# Mean mass transfer to a circular wafer in parallel laminar flow

## Premises and conventions

A circular wafer of diameter $d$ stands edge-on in a liquid stream of speed $U$ and etchant concentration $c_\infty$. The coordinate $x$ runs along the stream, $y$ is normal to the wafer and $z$ runs across the stream. The face under study is the disc $x^2+z^2\le d^2/4$ in the plane $y=0$, with liquid at $y>0$. The velocity components along $x,y,z$ are $u,v,w$.

The results rest on four premises.

1. The flow is steady, laminar and incompressible. The density, the kinematic viscosity $\nu$ and the etchant diffusivity $D$ are constant, so there is no buoyancy.
2. The wafer is a stationary flat disc of zero thickness with no holder. The velocity and concentration layers both start at its upstream rim. The liquid velocity vanishes on the face, and the geometry is held fixed during etching.
3. The Reynolds number is large, and the boundary-layer equations are applied to the whole face. The pressure is uniform, and diffusion of momentum and etchant is kept in the $y$ direction and dropped along $x$ and $z$.
4. The etchant is dilute and does not react in the liquid. The face is a perfect sink, so $c=0$ at $y=0$.

The flux towards the wafer, $j=D\,\partial c/\partial y$ at $y=0$, counts as positive. The local mass-transfer coefficient is $k=j/c_\infty$, and $\bar k$ is its area average over one face. The Reynolds, Schmidt and mean Sherwood numbers are

$$\mathrm{Re}_d=\frac{Ud}{\nu},\qquad \mathrm{Sc}=\frac{\nu}{D},\qquad \mathrm{Sh}_d=\frac{\bar k d}{D}.$$

## Problem 1. Cut the disc into strips

Show that the three-dimensional boundary-layer problem is solved by independent two-dimensional problems, one for each $z$.

**Solution.** With subscripts for partial derivatives, the equations are

$$u_x+v_y+w_z=0,$$

$$uu_x+vu_y+wu_z=\nu u_{yy},\qquad uw_x+vw_y+ww_z=\nu w_{yy},$$

$$uc_x+vc_y+wc_z=Dc_{yy}.$$

On the face $u=v=w=c=0$. Far from it, and in the liquid arriving at the upstream rim, $u=U$, $w=0$ and $c=c_\infty$.

> **Predict.** The rim is curved. Does any term in these equations push the liquid sideways?

None does. The equation for $w$ has no pressure gradient, and all boundary values of $w$ are zero, so $w=0$ satisfies it. Every term containing a $z$ derivative then drops out, and $z$ remains as a parameter that fixes where the layer starts.

The upstream rim lies at $x_0(z)=-\sqrt{d^2/4-z^2}$. Define the run length $\ell=x-x_0(z)$, the distance from the rim measured along the stream. At fixed $z$, $\partial/\partial x=\partial/\partial\ell$, so each strip obeys the equations of a flat plate with its leading edge at $\ell=0$. The strip ends at the chord length

$$L(z)=d\sqrt{1-s^2},\qquad s=\frac{2z}{d},\qquad -1\le s\le 1.$$

## Problem 2. Find the velocity near the wall

Reduce the flow on one strip to an ordinary differential equation and calculate the velocity gradient at the wall.

**Solution.** In the travel time $\ell/U$, momentum diffuses a distance of order $\sqrt{\nu\ell/U}$. Introduce the similarity variable and stream function

$$\eta=y\sqrt{\frac{U}{\nu\ell}},\qquad \psi=\sqrt{\nu U\ell}\,f(\eta).$$

The velocities $u=\psi_y$ and $v=-\psi_\ell$ satisfy continuity and equal

$$u=Uf',\qquad v=\frac12\sqrt{\frac{\nu U}{\ell}}\,(\eta f'-f).$$

For any function $\phi(\eta)$, the terms in $\eta f'\phi'$ cancel in the convective derivative, leaving

$$u\phi_\ell+v\phi_y=-\frac{U}{2\ell}f\phi',\qquad \phi_{yy}=\frac{U}{\nu\ell}\phi''. \tag{1}$$

Putting $\phi=f'$ turns the momentum equation into the Blasius equation,

$$f'''+\tfrac12ff''=0,\qquad f(0)=f'(0)=0,\qquad f'(\infty)=1.$$

Let $a=f''(0)$ and $F(\eta)=\int_0^\eta f\,d\eta'$. One integration gives

$$f''=F'''=a\,e^{-F/2}. \tag{2}$$

> **Predict.** The constant $a$ is fixed by a condition at infinity. Can a change of scale remove it from the differential equation?

It can. With $\xi=a^{1/3}\eta$ and $G(\xi)=F(\eta)$, equation (2) becomes $G'''=e^{-G/2}$, with $G=G'=G''=0$ at $\xi=0$. Since $f'=a^{2/3}G''$, the condition at infinity reads

$$a=\lambda^{-3/2},\qquad \lambda=G''(\infty)=\int_0^\infty e^{-G/2}\,d\xi. \tag{3}$$

To find $G$, differentiate its equation to get $G''''=-\tfrac12G'G'''$ and apply Leibniz's rule at $\xi=0$. The result is

$$G=\sum_{n\ge0}\left(-\frac12\right)^n\frac{A_n\,\xi^{3n+3}}{(3n+3)!}=\frac{\xi^3}{6}-\frac{\xi^6}{1440}+\dots, \tag{4}$$

$$A_0=1,\qquad A_n=\sum_{r=0}^{n-1}\binom{3n-1}{3r}A_rA_{n-1-r}.$$

For the integral in (3), represent $G/\xi^3$ by its Padé approximant: the ratio of two quadratics in $\xi^3$ whose expansion reproduces the first five terms of (4). Numerical integration gives $\lambda$ = 2.085 and $a$ = 0.3321. A ratio of two cubics, matched to seven terms, gives $a$ = 0.3321 as well.

The wall gradient is therefore $u_y=aU\sqrt{U/(\nu\ell)}$, and near the wall $f\simeq a\eta^2/2$.

## Problem 3. Find the local coefficient

Calculate $k(\ell)$ and take the limit of high Schmidt number.

**Solution.** Write $c=c_\infty\theta(\eta)$. By (1), the transport equation becomes

$$\theta''+\tfrac12\mathrm{Sc}\,f\,\theta'=0,\qquad \theta(0)=0,\qquad \theta(\infty)=1.$$

One integration gives $\theta'=\theta'(0)\,e^{-\mathrm{Sc}F/2}$. The condition at infinity then fixes the wall slope, and with it the coefficient:

$$\theta'(0)=\left[\int_0^\infty e^{-\mathrm{Sc}F/2}\,d\eta\right]^{-1},\qquad k=D\sqrt{\frac{U}{\nu\ell}}\;\theta'(0). \tag{5}$$

> **Predict.** Near the wall $F$ grows as $\eta^3$. Which power of Sc will appear in $\theta'(0)$ when Sc is large?

The integrand decays once $\mathrm{Sc}\,\eta^3$ is large, so its width shrinks as $\mathrm{Sc}^{-1/3}$ and the slope grows as $\mathrm{Sc}^{1/3}$. In this limit the concentration layer lies in the region where $F\simeq a\eta^3/6$. Substituting $\tau=a\,\mathrm{Sc}\,\eta^3/12$ gives

$$\int_0^\infty e^{-a\mathrm{Sc}\,\eta^3/12}\,d\eta=\frac13\left(\frac{12}{a\,\mathrm{Sc}}\right)^{1/3}\int_0^\infty\tau^{-2/3}e^{-\tau}\,d\tau=\left(\frac{12}{a\,\mathrm{Sc}}\right)^{1/3}\Gamma\!\left(\tfrac43\right),$$

where $\Gamma$ is the gamma function. Hence

$$k(\ell)=C\,D\sqrt{\frac{U}{\nu\ell}}\;\mathrm{Sc}^{1/3},\qquad C=\frac{(a/12)^{1/3}}{\Gamma(4/3)}, \tag{6}$$

with $C$ = 0.3387. The coefficient diverges as $\ell^{-1/2}$ at the upstream rim, but its integral along a strip is finite.

## Problem 4. Measure the error of the limit

Find the sign and the leading size of the error made by using (6) at finite Sc.

> **Predict.** Equation (6) continues the wall velocity gradient to all heights. Does this overestimate or underestimate the supply of etchant?

**Solution.** It overestimates the supply. By (2), $f''$ is positive, so $f$ and $F$ are positive for $\eta>0$. Equation (2) then gives $f''<a$, and three integrations give $F<a\eta^3/6$. The integral in (5) is thus larger than the one evaluated in Problem 3, and (6) is an upper bound on $k$.

For the size of the error, keep the second term of (4). In terms of $\tau$,

$$\frac{\mathrm{Sc}\,F}{2}=\tau-\frac{\tau^2}{20\,\mathrm{Sc}}+O(\mathrm{Sc}^{-2}).$$

Expanding the exponential multiplies the integral by

$$1+\frac{\Gamma(7/3)}{20\,\mathrm{Sc}\,\Gamma(1/3)}+\dots=1+\frac{1}{45\,\mathrm{Sc}}+\dots,$$

because $\Gamma(7/3)=\tfrac43\cdot\tfrac13\,\Gamma(1/3)$. Taking the reciprocal gives

$$\theta'(0)=C\,\mathrm{Sc}^{1/3}\left[1-\frac{1}{45\,\mathrm{Sc}}+O(\mathrm{Sc}^{-2})\right]. \tag{7}$$

The bracket does not depend on position, so it multiplies the local coefficient and every area average alike.

## Problem 5. Average over a square and over the disc

Find the mean Sherwood number of a square plate of side $d$ with one edge facing the stream. Then find that of the wafer.

**Solution.** Since $\int_0^L\ell^{-1/2}d\ell=2L^{1/2}$, a strip of length $L$ has

$$\int_0^Lk\,d\ell=2L\,k(L).$$

Its mean coefficient is twice the value at its downstream end. All strips of the square have $L=d$, so

$$\bar k_{\rm sq}=2k(d),\qquad \mathrm{Sh}_{\rm sq}=2C\,\mathrm{Re}_d^{1/2}\,\mathrm{Sc}^{1/3},$$

with $2C$ = 0.677.

> **Predict.** Is the mean coefficient of the disc above or below that of the square? Does the same answer hold for the total uptake of etchant?

Every chord off the centre line is shorter than $d$. A strip's mean coefficient varies as $L^{-1/2}$, so the disc has the higher mean. A strip's total uptake varies as $L^{1/2}$, and the two shapes have the same width, so the disc has the lower total.

To calculate both, use $k(L)=k(d)\sqrt{d/L}$. The strip at $s$ then contributes $2d\,k(d)\,(1-s^2)^{1/4}$ per unit width. Add the strips with $dz=(d/2)\,ds$ and divide by the area:

$$\bar k=\frac{4}{\pi d^2}\int_{-1}^{1}2d\,k(d)\,(1-s^2)^{1/4}\,\frac d2\,ds=\beta\,\bar k_{\rm sq},$$

$$\beta=\frac2\pi\int_{-1}^1(1-s^2)^{1/4}\,ds.$$

The substitution $p=s^2$ turns the integral into Euler's beta integral,

$$\int_0^1p^{-1/2}(1-p)^{1/4}\,dp=\frac{\Gamma(1/2)\,\Gamma(5/4)}{\Gamma(7/4)}.$$

With $\Gamma(1/2)=\sqrt\pi$, the shape factor is

$$\beta=\frac{2\,\Gamma(5/4)}{\sqrt\pi\,\Gamma(7/4)}=1.113.$$

**Result.** Under the four premises and at high Schmidt number,

$$\mathrm{Sh}_d=2C\beta\,\mathrm{Re}_d^{1/2}\,\mathrm{Sc}^{1/3}=0.754\;\mathrm{Re}_d^{1/2}\,\mathrm{Sc}^{1/3}. \tag{8}$$

The disc average lies 11 percent above that of the square of side $d$. The total uptake of the disc is $\pi\beta/4$ = 0.874 times that of the square. The factor $\beta$ follows from $k\propto\ell^{-1/2}$, which (5) gives at any Sc, so both ratios also hold at finite Schmidt number.

## Problem 6. Locate the mean on the wafer

Find the curves of constant $k$, and the fraction of the face on which $k$ exceeds $\bar k$.

**Solution.** Put $\sigma=\ell/d$. Since $k=k(d)\,\sigma^{-1/2}$ and $\bar k=2\beta\,k(d)$,

$$\frac{k}{\bar k}=\frac{1}{2\beta\sqrt\sigma}. \tag{9}$$

A curve of constant $k$ is a curve of constant $\ell$: it is the upstream rim shifted downstream by $\ell$, as far as it stays on the wafer. At the centre, where $\sigma=1/2$, the ratio (9) is 0.635. Its minimum, 0.449, lies at the downstream end of the central chord, where $\sigma=1$. The local value equals the mean at $\sigma_*=1/(4\beta^2)$ = 0.202.

> **Predict.** Does more or less than half of the face receive a flux above the mean?

The strips that reach the run length $\sigma d$ are those with $|s|\le\sqrt{1-\sigma^2}$. Their combined width is $d\sqrt{1-\sigma^2}$. The fraction of the face between $\sigma$ and $\sigma+d\sigma$ is therefore $(4/\pi)\sqrt{1-\sigma^2}\,d\sigma$. Integrating from $0$ to $\sigma_*$ gives

$$\Phi=\frac2\pi\left(\arcsin\sigma_*+\sigma_*\sqrt{1-\sigma_*^2}\right)=0.255.$$

Less than half of the face lies above the mean. Neither (9) nor $\Phi$ contains $U$, $\nu$ or $D$.

## Problem 7. A GaAs wafer in bromine-methanol

A GaAs wafer of diameter 100 mm stands edge-on in bromine-methanol flowing at 2 cm/s. The concentration of Br₂ is 50 mol/m³. Treat the system as a model that obeys the four premises and has these assumed parameters:

- kinematic viscosity of the solution, $\nu$ = 7.0 × 10⁻⁷ m²/s;
- diffusivity of Br₂, $D$ = 2.0 × 10⁻⁹ m²/s;
- molar volume of the solid, $V_m$ = 30 cm³/mol;
- consumption of $m$ = 3 molecules of Br₂ per formula unit, for the assumed reaction GaAs + 3 Br₂ → GaBr₃ + AsBr₃.

Find the model's mean etch rate, the bromine uptake of one face and the depths etched in 300 s. Then find the flow speed that doubles the mean rate.

**Solution.** The dimensionless groups are $\mathrm{Re}_d$ = 2860 and Sc = 350. By (7), the leading relative error of the high-Schmidt limit is $1/(45\,\mathrm{Sc})$ = 6.3 × 10⁻⁵. Equation (8) gives $\mathrm{Sh}_d$ = 284, so the mean coefficient is $\bar k=\mathrm{Sh}_dD/d$ = 5.68 × 10⁻⁶ m/s.

At the end of the central chord, the viscous length $\sqrt{\nu d/U}$ is 1.87 mm and the diffusion-layer thickness $D/k(d)$ is 0.784 mm. Both are below a fiftieth of the diameter, in keeping with the thin layers of premise 3.

One face takes up bromine at the rate $\bar kc_\infty\pi d^2/4$ = 2.23 × 10⁻⁶ mol/s. Each mole of bromine removes a volume $V_m/m$ of solid, so the local and mean etch rates are

$$R=\frac{V_m}{m}\,k\,c_\infty,\qquad \bar R=\frac{V_m}{m}\,\bar k\,c_\infty.$$

The model's mean rate is $\bar R$ = 2.84 nm/s, compared with 2.55 nm/s for a square plate of the same side under the same conditions. Equation (9) gives the local rates along the central chord, and multiplication by the etching time gives the depths.

| Position | $\sigma$ | Rate (nm/s) | Depth (nm) |
|---|---|---|---|
| A tenth of the diameter from the upstream rim | 1/10 | 4.03 | 1210 |
| Where the rate equals the mean | 0.202 | 2.84 | 852 |
| Centre | 1/2 | 1.80 | 541 |
| Downstream rim | 1 | 1.28 | 383 |

The mean depth is found 20.2 mm behind the upstream rim. A depth read at the centre must be multiplied by $\sqrt2\,\beta$ = 1.57 to give the mean.

> **Predict.** What speed doubles the mean rate, and does the faster stream etch the wafer more evenly?

By (8), $\bar R\propto U^{1/2}$. Doubling the rate takes four times the speed, 8.0 cm/s, with the flow still taken as laminar. The model's mean rate then becomes 5.68 nm/s. The ratio (9) does not depend on $U$, so every local rate doubles too, and the centre still etches at 63.5 percent of the mean rate.

Both rate profiles in the figure cross their own face averages at the same place, 20.2 mm behind the upstream rim. They show the model's local etch rate along the central chord of the 100 mm wafer at 2 cm/s and 8.0 cm/s, with all other parameters unchanged. Each falls as $\ell^{-1/2}$, steeply near the upstream rim and slowly over the downstream half, so the faster stream doubles the profile without making it more even.

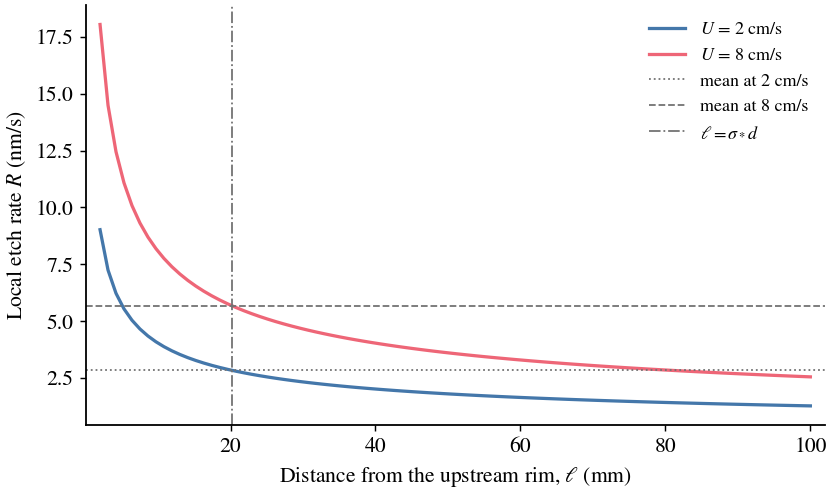

